Dear colleague,

Suppose you read the exponent $b$ off a relaxation curve of your Pd$_{40}$Ni$_{10}$Cu$_{30}$P$_{20}$ melt, convert it into the mode-coupling exponent $\gamma$, and compare that with the temperature dependence of the viscosity $\eta$ and the diffusion coefficient $D$. You then rely on the assumption that the correlator stays so close to its plateau that its equation of motion can be cut off at second order in the deviation. Below I keep the third order. It leaves $\gamma$ unchanged as $T$ approaches the critical temperature $T_c$, but it changes the slope from which you read $b$. At the same order, the nonlinear dependence of stress and atomic displacement on the correlator makes that slope differ between the two. I work with a model melt, so the numbers are the model's and not the alloy's.

## The model melt

One normalised density correlator $\phi(t)$, with $\phi(0)=1$, obeys

$$\tau_0\dot\phi(t)+\phi(t)+\int_0^t m(t-t')\,\dot\phi(t')\,dt'=0,\qquad m=(1+\epsilon)(v_1\phi+v_2\phi^2).\tag{1}$$

Here $\tau_0$ is a microscopic time and $\epsilon=(T_c-T)/T_c$. This linear dependence of the couplings on temperature is part of the model.

I use the transform $\hat X(s)=s\int_0^\infty e^{-st}X(t)\,dt$. It leaves a constant unchanged and turns $t^x$ into $\Gamma(1+x)s^{-x}$ for $x>-1$. A product $\hat X_1\hat X_2$ stands for $\frac{d}{dt}\int_0^tX_1(t-t')X_2(t')\,dt'$. Equation (1) becomes

$$\frac{\hat\phi}{1-\hat\phi}=\tau_0s+\hat m.\tag{2}$$

A plateau of height $f$ solves $f/(1-f)=m(f)$. At $T_c$ two such solutions merge, so the derivatives of both sides with respect to $f$ agree as well. Both conditions are met by

$$f=1-\lambda,\qquad v_1=\frac{2\lambda-1}{\lambda^2},\qquad v_2=\frac1{\lambda^2},$$

and I take $1/2<\lambda<1$.

Two further premises connect $\phi$ with your measurements. First, the shear-stress relaxation function is $C(t)=C_0\phi^2(t)$, and its time integral is the viscosity by the Green–Kubo relation. Second, a tracer atom obeys an overdamped Langevin equation with a friction kernel proportional to $\tau_0\delta(t)+m(t)$ and with noise that satisfies the fluctuation-dissipation theorem. Its mean squared displacement $\Delta(t)$ then has the transform

$$\hat\Delta=\frac{6D_0\tau_0}{\tau_0s+\hat m}=6D_0\tau_0\,\frac{1-\hat\phi}{\hat\phi},$$

where $D_0$ is the diffusion coefficient without memory. Since $\hat\Delta\to6D/s$ at small $s$,

$$\eta=C_0\int_0^\infty\phi^2\,dt,\qquad \frac1D=\frac1{D_0\tau_0}\int_0^\infty\phi\,dt.\tag{3}$$

I hold $C_0$, $D_0$ and $\tau_0$ independent of temperature.

## Where the assumption enters

Put $\phi=f+\lambda G$ and $\sigma=f\epsilon$, so that $\sigma<0$ in the liquid. Then

$$\lambda m=(1+\epsilon)(f+G+\lambda G^2),\qquad \frac{\lambda\hat\phi}{1-\hat\phi}=f+\hat G+\hat G^2+\frac{\hat G^3}{1-\hat G}.$$

In (2) the terms $f$ and $\hat G$ cancel. With nothing yet dropped,

$$\sigma+\lambda\widehat{G^2}-\hat G^2=\frac{\hat G^3}{1-\hat G}-\epsilon\left(\hat G+\lambda\widehat{G^2}\right)-\lambda\tau_0s.\tag{4}$$

The assumption $|G|\ll1$ enters here. If $G$ is of order $|\sigma|^{1/2}$, the terms on the left are of order $|\sigma|$ and the first two on the right of order $|\sigma|^{3/2}$. At times with $\tau_0/t\ll|\sigma|$ the last term drops out too. Setting the right side to zero gives the $\beta$-scaling equation,

$$\sigma+\lambda G^2(t)=\frac{d}{dt}\int_0^tG(t-t')\,G(t')\,dt'.\tag{5}$$

Where $G^2\gg|\sigma|$, a power $t^x$ solves it if $\Gamma(1+x)^2/\Gamma(1+2x)=\lambda$. The logarithmic derivative of this ratio is $2[\psi(1+x)-\psi(1+2x)]$, with $\psi$ the digamma function, which is increasing. The ratio therefore rises from 0 at $x=-1/2$ to 1 at $x=0$ and falls to $1/2$ at $x=1$. This gives two roots, $x=-a$ and $x=b$, with $0<a<1/2$ and $0<b<1$:

$$\frac{\Gamma(1-a)^2}{\Gamma(1-2a)}=\frac{\Gamma(1+b)^2}{\Gamma(1+2b)}=\lambda.\tag{6}$$

I take as a premise that the liquid solution starts on the critical decay $(t_0/t)^a$, with $t_0$ proportional to $\tau_0$, and ends on the von Schweidler law, proportional to $-t^b$. Equation (5) keeps its form when time is rescaled, and also when $G$ is multiplied by a factor and $\sigma$ by its square. Hence $G=|\sigma|^{1/2}g(t/t_\beta)$, where $g(u)$ runs from $u^{-a}$ to $-Bu^b$ and $B$ depends on $\lambda$ alone. The early decay must be independent of $\sigma$, which fixes $t_\beta$. Writing the late decay as $-(t/\tau_\alpha)^b$ fixes $\tau_\alpha$:

$$t_\beta=t_0|\sigma|^{-1/(2a)},\qquad \tau_\alpha=t_0B^{-1/b}|\sigma|^{-\gamma},\qquad \gamma=\frac1{2a}+\frac1{2b}.\tag{7}$$

Because $a<1/2$, the condition $\tau_0/t_\beta\ll|\sigma|$ is met as $\sigma\to0$.

At $t=\tau_\alpha$ the von Schweidler term has magnitude one, so the assumption fails there. The time scale survives this. For $\sigma\to0$ at fixed $t/\tau_\alpha$, the terms in $\sigma$, $\epsilon$ and $\tau_0$ vanish from (4), and what remains contains no time scale, even with all powers of $\hat G$ kept. Thus $\phi=\Phi(t/\tau_\alpha)$ with a function $\Phi$ independent of temperature. Provided $\Phi$ is integrable and the limit can be taken under the integrals in (3),

$$\eta\propto\frac1D\propto|\sigma|^{-\gamma},\tag{8}$$

and $\eta D$ tends to a constant. The cubic term acts on the shape of $\Phi$, which is what you would use to find $b$.

## The first correction

Write $z=(t/\tau_\alpha)^b$ and $y=-z$. In the range $|\sigma|^{1/2}\ll z\ll1$ two terms of (4) disturb the pure power law: the cubic term at late times and $\sigma$ at early times. I seek an expansion in powers of $t^b$ that accounts for both,

$$G=y+\kappa y^2+c\,\frac{\sigma}{y}+\dots\tag{9}$$

With $\Gamma_n=\Gamma(1+nb)$ and $Y=-(s\tau_\alpha)^{-b}$, the transform of $y^n$ is $\Gamma_nY^n$. The terms on the left of (4) become

$$\lambda\widehat{G^2}=\lambda\Gamma_2Y^2+2\lambda\kappa\Gamma_3Y^3+2\lambda c\,\sigma+\dots,$$

$$\hat G^2=\Gamma_1^2Y^2+2\kappa\Gamma_1\Gamma_2Y^3+2c\,\Gamma_1\Gamma_{-1}\sigma+\dots,$$

and the right side begins with $\Gamma_1^3Y^3$. The coefficients of $Y^2$ reproduce (6), so the exponent relation is untouched. Those of $Y^3$ and of $\sigma$ give

$$\kappa=\frac{\Gamma_1^3}{2\left(\lambda\Gamma_3-\Gamma_1\Gamma_2\right)},\qquad c=\frac1{2\left(\Gamma_1\Gamma_{-1}-\lambda\right)}.\tag{10}$$

The term with $c$ already belongs to (5). The term with $\kappa$ is the first correction from dropping the assumption.

The two are comparable when $z$ is of order $|\sigma|^{1/3}$. There $y^3$ and $\sigma$ are both of order $|\sigma|$, while omitted terms such as $y^4$ and $\epsilon y$ are of order $|\sigma|^{4/3}$. The $\tau_0$ term is at most of order $|\sigma|^{1/(2a)}$, which is smaller still if $a<3/8$.

The endpoint $\lambda=1/2$, $b=1$ provides a check at $\sigma=0$. There $\phi=\frac12e^{-t/\tau_\alpha}$ and $m=e^{-2t/\tau_\alpha}$ solve (2) without its $\tau_0$ term. This means $G=e^{-z}-1=-z+z^2/2-\dots$, and (10) indeed gives $\kappa=1/2$.

## What stress and displacement show

The plateau values at $T_c$ are $C_c=C_0f^2$ and $\Delta_c=6D_0\tau_0\lambda/f$. Expanding about them,

$$\frac{C}{C_c}=1+\frac{2\lambda}{f}\left(G+\frac{\lambda}{2f}G^2\right),\qquad \frac{\hat\Delta}{\Delta_c}=1-\frac{\hat G}{f}+\frac{\lambda\hat G^2}{f^2}+\dots$$

To the order kept, $\hat G^2$ is the transform of $\lambda y^2$. Each of the three probes $X=\phi,C,\Delta$ therefore has the form

$$\frac{X}{X_c}-1=w\left(y+ky^2+c\,\frac{\sigma}{y}\right),\tag{11}$$

with $\phi_c=f$ and these coefficients:

| Probe | $w$ | $k$ |
|---|---|---|
| density $\phi$ | $\lambda/f$ | $\kappa$ |
| stress $C$ | $2\lambda/f$ | $\kappa+\lambda/(2f)$ |
| displacement $\Delta$ | $-1/f$ | $\kappa-\lambda^2/f$ |

Without the $y^2$ term, each probe is a plateau plus an amplitude times one common function. This is the factorisation $\phi_q=f_q+h_qG$, with the probe in the role of the wave number $q$. The $y^2$ term breaks it, because the nonlinear dependence of $C$ and $\Delta$ on $\phi$ makes $k$ depend on the probe.

Suppose you know the plateau and plot the fractional departure $d=|X/X_c-1|$ against time on logarithmic axes. In the liquid, (11) gives $d=|w|z\,(1-kz-c|\sigma|/z^2)$. To first order in the two corrections, the local slope is

$$b_{\rm eff}=\frac{\partial\ln d}{\partial\ln t}=b\left(1-kz+\frac{2c|\sigma|}{z^2}\right).\tag{12}$$

One term grows with time and the other shrinks. They have the same magnitude $e_*$ at $z=z_*$, where

$$z_*=\left(\frac{2c|\sigma|}{|k|}\right)^{1/3},\qquad e_*=\left(2ck^2|\sigma|\right)^{1/3}.\tag{13}$$

At any time in the range, at least one of them is as large as $e_*$. To halve $e_*$ you must come eight times closer to $T_c$.

For $k>0$ the slope falls through $b$ at $z_*$ without levelling off. Reading it a factor of two later in time gives an error $\delta b=b_{\rm eff}-b=-be_*(2^b-2^{-2b})$. For $k<0$ the two terms add, and the slope has a minimum at $z=2^{1/3}z_*$:

$$b_{\min}=b\left(1+\frac{3}{2^{2/3}}\,e_*\right).\tag{14}$$

In that case the straightest part of the plot has a slope larger than $b$.

An error $\delta b$ passes into $\gamma$ both directly and through the value of $a$ inferred from (6). Differentiating (6) and (7) gives, to first order,

$$\delta\gamma=\gamma'\,\delta b,\qquad \gamma'=-\frac1{2b^2}-\frac1{2a^2}\,\frac{\psi(1+2b)-\psi(1+b)}{\psi(1-a)-\psi(1-2a)}.\tag{15}$$

## How large it is

For the model melt I assume $\lambda$ = 0.75 and $T_c$ = 700 K. Then $a$ = 0.305, which is below $3/8$, $b$ = 0.558 and $\gamma$ = 2.54. The coefficients are $\kappa$ = 1.79, $c$ = 0.484 and $\gamma'$ = −3.17.

Take first the limit $\sigma\to0$ at a fixed departure from the plateau, $d$ = 0.1. This isolates the new term, and (12) reduces to $\delta b/b=-kd/|w|$.

| Probe | $w$ | $k$ | $\delta b/b$ (%) | $\delta\gamma$ |
|---|---|---|---|---|
| density | 3 | 1.79 | −6.0 | 0.11 |
| stress | 6 | 3.29 | −5.5 | 0.097 |
| displacement | −4 | −0.465 | 1.2 | −0.021 |

Stress and displacement have opposite signs of $k$, so the stress curve overestimates $\gamma$ and the displacement curve underestimates it. Suppose you use each exponent in (8) to extrapolate its own transport coefficient over a tenfold reduction of $T-T_c$. You overestimate $\eta$ by a factor 1.25 and $D$ by a factor 1.05. You would then predict a rise of $\eta D$ by a factor 1.31, although the asymptotic law (8) makes that product constant.

At a finite distance from $T_c$, equations (13) to (15) give the following first-order values. They leave out terms of order $|\sigma|^{2/3}$ in the slope and presuppose $e_*\ll1$. The last three columns refer to the displacement, and the last is the factor $10^{-\delta\gamma}$ by which the same extrapolation overestimates $D$.

| $T-T_c$ (K) | $e_*$, stress (%) | $e_*$, displacement (%) | $b_{\min}$ | $\delta\gamma$ | Factor in $D$ |
|---|---|---|---|---|---|
| 0.1 | 7.2 | 2.0 | 0.58 | −0.065 | 1.2 |
| 1 | 16 | 4.2 | 0.60 | −0.14 | 1.4 |
| 10 | 33 | 9.1 | 0.65 | −0.30 | 2.0 |

In the last row the stress correction is about a third of the leading term, so the premise $e_*\ll1$ is poorly met there. For both terms of (12) to stay below 10 % at some point of the stress curve, the model melt must be within 0.27 K of $T_c$. At 1 K above $T_c$, reading the stress slope a factor of two later than the time of $z_*$ lowers the inferred $b$ by 0.088 and raises the inferred $\gamma$ by 0.28.

Equation (12) gives the local slopes plotted here against $z$ for the three probes, with $\lambda$ = 0.75 and $T-T_c$ = 1 K; being of first order, it is only a rough guide where a curve lies far from $b$. The stress and density slopes fall through $b$ = 0.558 without levelling off, the stress slope at $z_*$ = 0.047. The displacement slope does level off, but at $b_{\min}$ = 0.60, so the stretch that looks most like a power law gives you too large an exponent.

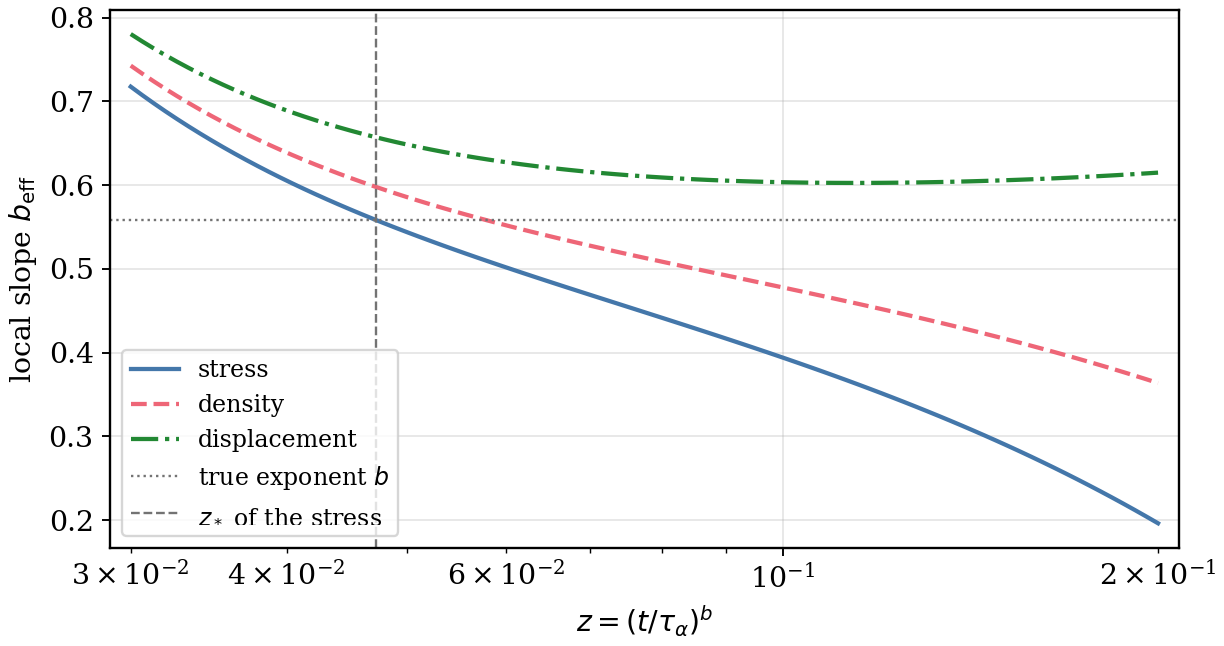

In this model, then, different values of $\gamma$ inferred from the slopes of stress and displacement curves are compatible with a single $\lambda$ and a single $\tau_\alpha$. To test the exponent relation against your viscosity and diffusion data, fit the curves to the form (11), with the three powers $t^b$, $t^{2b}$ and $t^{-b}$, a common $b$, and a separate $k$ for each probe. That form contains both first-order terms, and at $z$ of order $|\sigma|^{1/3}$ it reduces the relative error of the description from order $|\sigma|^{1/3}$ to order $|\sigma|^{2/3}$.

With best regards